Channel-length modulation from Gauss's law: a silicon pMOS with a 90 nm gate

On the signs. Holes flow from the source to a drain at lower potential. The bias is described by the positive source-to-drain and source-to-gate voltages V_SD and V_SG. The overdrive is V_gt = V_SG − V_T > 0, where V_T is the magnitude of the threshold voltage, taken independent of V_SD. The coordinate y runs toward the drain, and x runs down from the oxide interface. V(y) is the drop of the interface potential below its value at the source end. Thus V rises from 0 to V_SD, and the lateral field E = dV/dy is positive. The channel has width W and a length L taken equal to the gate length.

On the single basis function. The model is a silicon layer 0 < x < t_s under an oxide −t_ox < x < 0, with permittivities ε_s and ε_ox, and C_ox = ε_ox/t_ox. The gate is an equipotential covering the whole channel. The donor charge in the layer and the electric flux through its lower face are taken independent of y. The holes form a sheet at x = 0 with charge P(y) > 0 per area. The electrostatic potential is restricted to

φ(x, y) = φ₀(x) − V(y) g(x),

where φ₀ is the profile at the source end, and g equals 1 in the silicon and falls linearly to 0 across the oxide. One unknown function, V(y), remains. This is the meaning of "pseudo-two-dimensional": flux is counted in both directions, but its depth profile is prescribed.

On the Gaussian box. Take a slice of silicon of depth t_s and length dy that includes the hole sheet. Per unit width, the net outward displacement flux through its two sides is ε_s t_s (dE/dy) dy. The flux through the oxide is C_ox(V_SG − V) dy plus a term independent of y. That term, the donor charge and the flux through the lower face together define V_T. Gauss's law becomes

ε_s t_s dE/dy + C_ox(V_gt − V) = P.   (1)

On the two regions. The hole velocity is taken as v = μE/(1 + E/E_sat) up to E_sat and as the constant v_sat above it. Continuity of v requires E_sat = 2v_sat/μ. In a steady state without generation or recombination, the current I = WPv is the same at every y.

Put y = 0 where E reaches E_sat, and call the value of V there V_dsat. The saturated region is 0 < y < ΔL, and the source region has length L₁ = L − ΔL. In the source region we adopt the gradual-channel premise, which drops the first term of (1) and leaves P = C_ox(V_gt − V). The regions are joined with V, E and P continuous.

On why the charge cancels. In the saturated region both I and v are constant, so P keeps its value at the entrance:

P = I/(W v_sat) = C_ox(V_gt − V_dsat).   (2)

Inserting (2) in (1) removes both the hole charge and the gate voltage:

l² d²V/dy² = V − V_dsat,   l² = ε_s t_s t_ox/ε_ox.   (3)

As V rises, the flux into the gate falls while the enclosed charge stays fixed. The difference leaves through the sides of the slice, so the lateral field grows.

On why the field is a pure cosh. The general solution of (3) is V − V_dsat = A cosh(y/l) + B sinh(y/l). The condition V(0) = V_dsat gives A = 0, and E(0) = E_sat gives B = l E_sat. Hence

V − V_dsat = l E_sat sinh(y/l),   E = E_sat cosh(y/l).   (4)

The field exceeds E_sat for y > 0, which is consistent with the saturated velocity used in (2).

On the lost length and the peak field. Write U = V_SD − V_dsat for the voltage across the saturated region. Setting y = ΔL in (4) gives

ΔL = l asinh[U/(l E_sat)].   (5)

The field increases with y and so peaks at the drain. The identity cosh² − sinh² = 1 gives its value there:

E_m = √[E_sat² + (U/l)²].   (6)

For U ≪ l E_sat these reduce to ΔL ≈ U/E_sat and E_m ≈ E_sat. For U ≫ l E_sat they become ΔL ≈ l ln[2U/(l E_sat)] and E_m ≈ U/l. In that limit the peak field grows linearly with U and the lost length logarithmically.

On the V_dsat that belongs in these formulas. It is the potential at the saturation point, and that point moves. In the source region, equate W C_ox(V_gt − V)v to the current given by (2) and solve for the field:

E = E_sat (V_gt − V_dsat)/[2(V_gt − V) − (V_gt − V_dsat)].   (7)

Integrating dy = dV/E from V = 0 to V_dsat gives L₁ = V_gt V_dsat/[E_sat(V_gt − V_dsat)]. With the abbreviation r = V_gt/(V_gt + E_sat L₁), this and (2) yield

V_dsat = (1 − r)V_gt,   I = W v_sat C_ox r V_gt.   (8)

A shorter source region raises r, so it lowers V_dsat and raises the current. Equation (5) therefore contains ΔL on both sides. The model is still solved in closed form if ΔL is used as the parameter: r follows from L₁ = L − ΔL, the current follows from (8), and the drain bias is

V_SD = (1 − r)V_gt + l E_sat sinh(ΔL/l).   (9)

Since dr/dΔL = r²E_sat/V_gt, the slope of (9) is dV_SD/dΔL = E_m − r²E_sat. It is positive because r < 1 and E_m ≥ E_sat, so each bias has one solution. Under the stated premises the solution runs from the onset V_SD = V_dsat0, the value of V_dsat at L₁ = L, up to V_SD = l E_sat sinh(L/l), where L₁ vanishes.

On the output conductance. From (8), dI/dΔL = I r E_sat/V_gt. Dividing the slope of (9) by this gives the Early voltage, defined as V_A = I/(dI/dV_SD):

V_A = (V_gt/r)(E_m/E_sat − r²).   (10)

Below the onset, integrating the same velocity law over the whole channel gives

I = W μ C_ox (V_gt V_SD − V_SD²/2)/(L + V_SD/E_sat).

At V_SD = V_dsat0 this branch has I/(dI/dV_SD) = E_sat L + V_dsat0 = (V_gt/r)(1 − r²), which equals (10) with E_m = E_sat. The conductance is therefore continuous at the onset. If V_dsat is frozen at V_dsat0 in (5), while the current is still taken from (8), the term r² disappears from (10). The conductance then drops abruptly at the onset by the factor 1 − r².

On the numbers. Take L = 90 nm, V_SG = 1.2 V and ε_s = 11.7 ε₀ (compiled value for silicon, Ioffe Institute). The assumed model parameters are t_ox = 2 nm, ε_ox = 4 ε₀, t_s = 20 nm, V_T = 0.4 V, μ = 100 cm²/(V s) and v_sat = 6.0 × 10⁶ cm/s. All results below belong to this model. Its scales are l = 10.8 nm, E_sat = 120 kV/cm and l E_sat = 0.130 V.

The first three rows of the table follow directly from (6) and (8) to (10). The last row solves (9) for the operating point V_SD = 1.2 V.

ΔL (nm) | V_SD (V) | V_dsat (V) | E_m (kV/cm) | I/W (A/m) | V_A (V)
0 | 0.460 | 0.460 | 120 | 362 | 1.54
10 | 0.574 | 0.436 | 175 | 386 | 2.20
20 | 0.812 | 0.410 | 391 | 415 | 4.95
27.4 | 1.2 | 0.387 | 761 | 438 | 9.42

Between the onset and the operating point the channel loses 30.5 % of its length and the current rises by 21.2 %. The current grows less than L/L₁ = 1.44 would imply, because the denominator of r contains V_gt as well as E_sat L₁. Freezing V_dsat gives the smaller values ΔL = 26.4 nm and E_m = 695 kV/cm, and a conductance step by the factor 0.819 at the onset.

On the absence of pinch-off. By (2), the sheet holds 4.56 × 10¹² holes per cm² throughout the saturated region at the operating point. The gate term C_ox(V_gt − V) of (1) passes through zero at y = l asinh[(V_gt − V_dsat)/(l E_sat)] = 20.3 nm, before the drain is reached. Beyond that point it is negative, and the lateral term of (1) exceeds P by the same amount. The hole charge stays finite although the gradual-channel expression for it has changed sign.

On the seam at y = 0. Equation (4) gives dE/dy = 0 just inside the saturated region. On the source side, (7) gives dE/dy = E dE/dV = 2E_sat²/(V_gt − V_dsat). The field is continuous, but its slope jumps, because the first term of (1) is dropped on one side and kept on the other. On the source side of the seam, the ratio of the dropped term to P is 2[l E_sat/(V_gt − V_dsat)]², which is 0.20 at the operating point.

On the general two-dimensional statement. Now release the depth profile in the saturated region. Keep the source region as it is, and let the field at the interface set the hole velocity. Let φ₁(x) solve the one-dimensional Poisson equation with the hole charge (2), and define w = φ₁(x) − φ(x, y), so that w(0, y) = V − V_dsat. Since no charge depends on y, w obeys Laplace's equation in each layer. It vanishes on the gate, has ∂w/∂x = 0 at x = t_s, and has w and ε ∂w/∂x continuous at the interface. As the entrance condition we take w = 0 across the whole section y = 0.

Separation of variables gives solutions f(x) sinh(y/λ). Scaled to f(0) = 1, the depth profile is cos[(t_s − x)/λ]/cos(t_s/λ) in the silicon and sin[(x + t_ox)/λ]/sin(t_ox/λ) in the oxide. Continuity of the flux requires

tan(t_s/λ) tan(t_ox/λ) = ε_ox/ε_s = t_s t_ox/l².   (11)

Label its roots λ₀ > λ₁ > … and their profiles f_n. Let the drain edge carry a finite sum w(x, ΔL) = U Σ c_n f_n(x), with Σ c_n = 1. Then w = U Σ c_n f_n(x) sinh(y/λ_n)/sinh(ΔL/λ_n), and the interface fields at the two ends are

E_sat = U Σ c_n/[λ_n sinh(ΔL/λ_n)],
E(ΔL) = U Σ (c_n/λ_n) coth(ΔL/λ_n).   (12)

If no c_n is negative, the field rises toward the drain and E(ΔL) is the peak E_m. With a single term, (12) reproduces (5) and (6) with λ_n in place of l. The asinh and the square root thus hold for a solution of the full two-dimensional equation that consists of one mode.

On l as a limit of λ₀. For the root λ₀ both arguments in (11) lie between 0 and π/2, where tan z > z. It follows that λ₀ > l. Using tan z ≈ z(1 + z²/3) gives

λ₀² ≈ l² + (t_s² + t_ox²)/3.

The box length is therefore the limit of λ₀ when t_s/l and t_ox/l both tend to zero, which by (11) requires ε_ox/ε_s → 0. For the assumed layers, solving (11) gives λ₀ = 16.3 nm, or 1.51 times l, and λ₁ = 5.20 nm.

On what a second mode changes. The table compares three depth profiles at V_SD = 1.2 V, each with V_dsat taken from (8) at its own L₁. The last has an assumed weight c₁ = 0.2 and c₀ = 1 − c₁.

Profile | ΔL (nm) | U (V) | E_m (kV/cm)
Box function g | 27.4 | 0.813 | 761
Lowest mode f₀ | 35.3 | 0.839 | 528
Modes f₀ and f₁ | 31.7 | 0.827 | 740

The lowest mode has the same functional form as the box model, and its longer decay length gives a longer saturated region and a lower peak field. In the two-mode case, f₁ supplies 1.2 % of the field at the entrance but 43 % at the drain, because it grows on the shorter length λ₁. The peak field is then 1.42 times the value that (6) gives with λ₀ and the same U. Given the entrance condition, w = 0 on the section where the interface field equals E_sat, equations (5) and (6) thus rest on two further premises together: a charge that is constant along the saturated region, and a single depth profile with a single decay length.

As V_SD rises from the onset at 0.460 V to 1.2 V, with L = 90 nm and V_SG = 1.2 V held fixed, the plotted lost length ΔL grows linearly at first and then roughly logarithmically. The curves for the three depth profiles (the two-mode one with c₁ = 0.2) coincide near the onset and separate once ΔL is comparable with the decay lengths. At the operating point, replacing the box function by the lowest mode adds 7.9 nm, whereas freezing V_dsat in the box model removes only 1 nm.

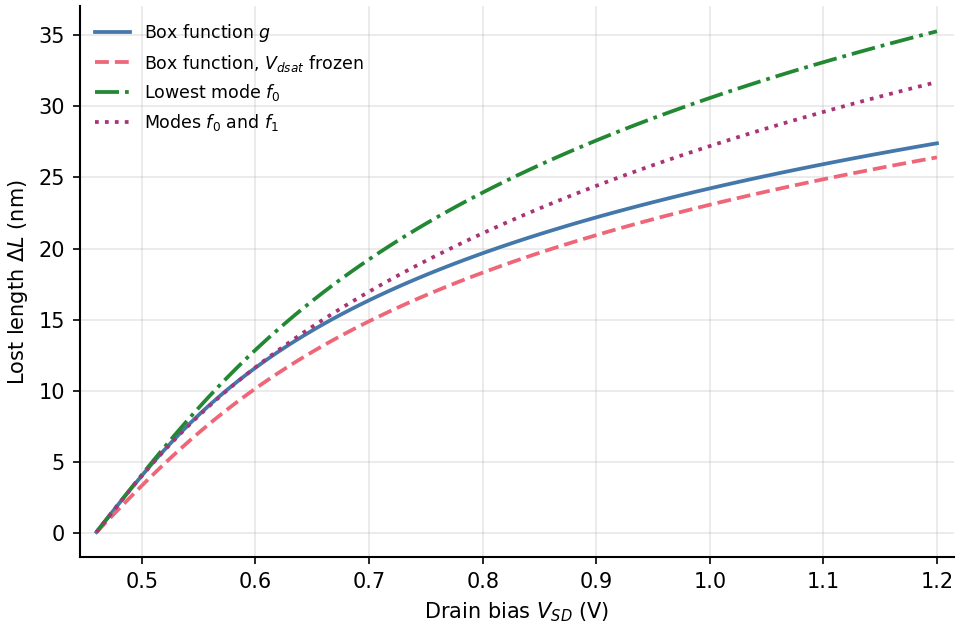

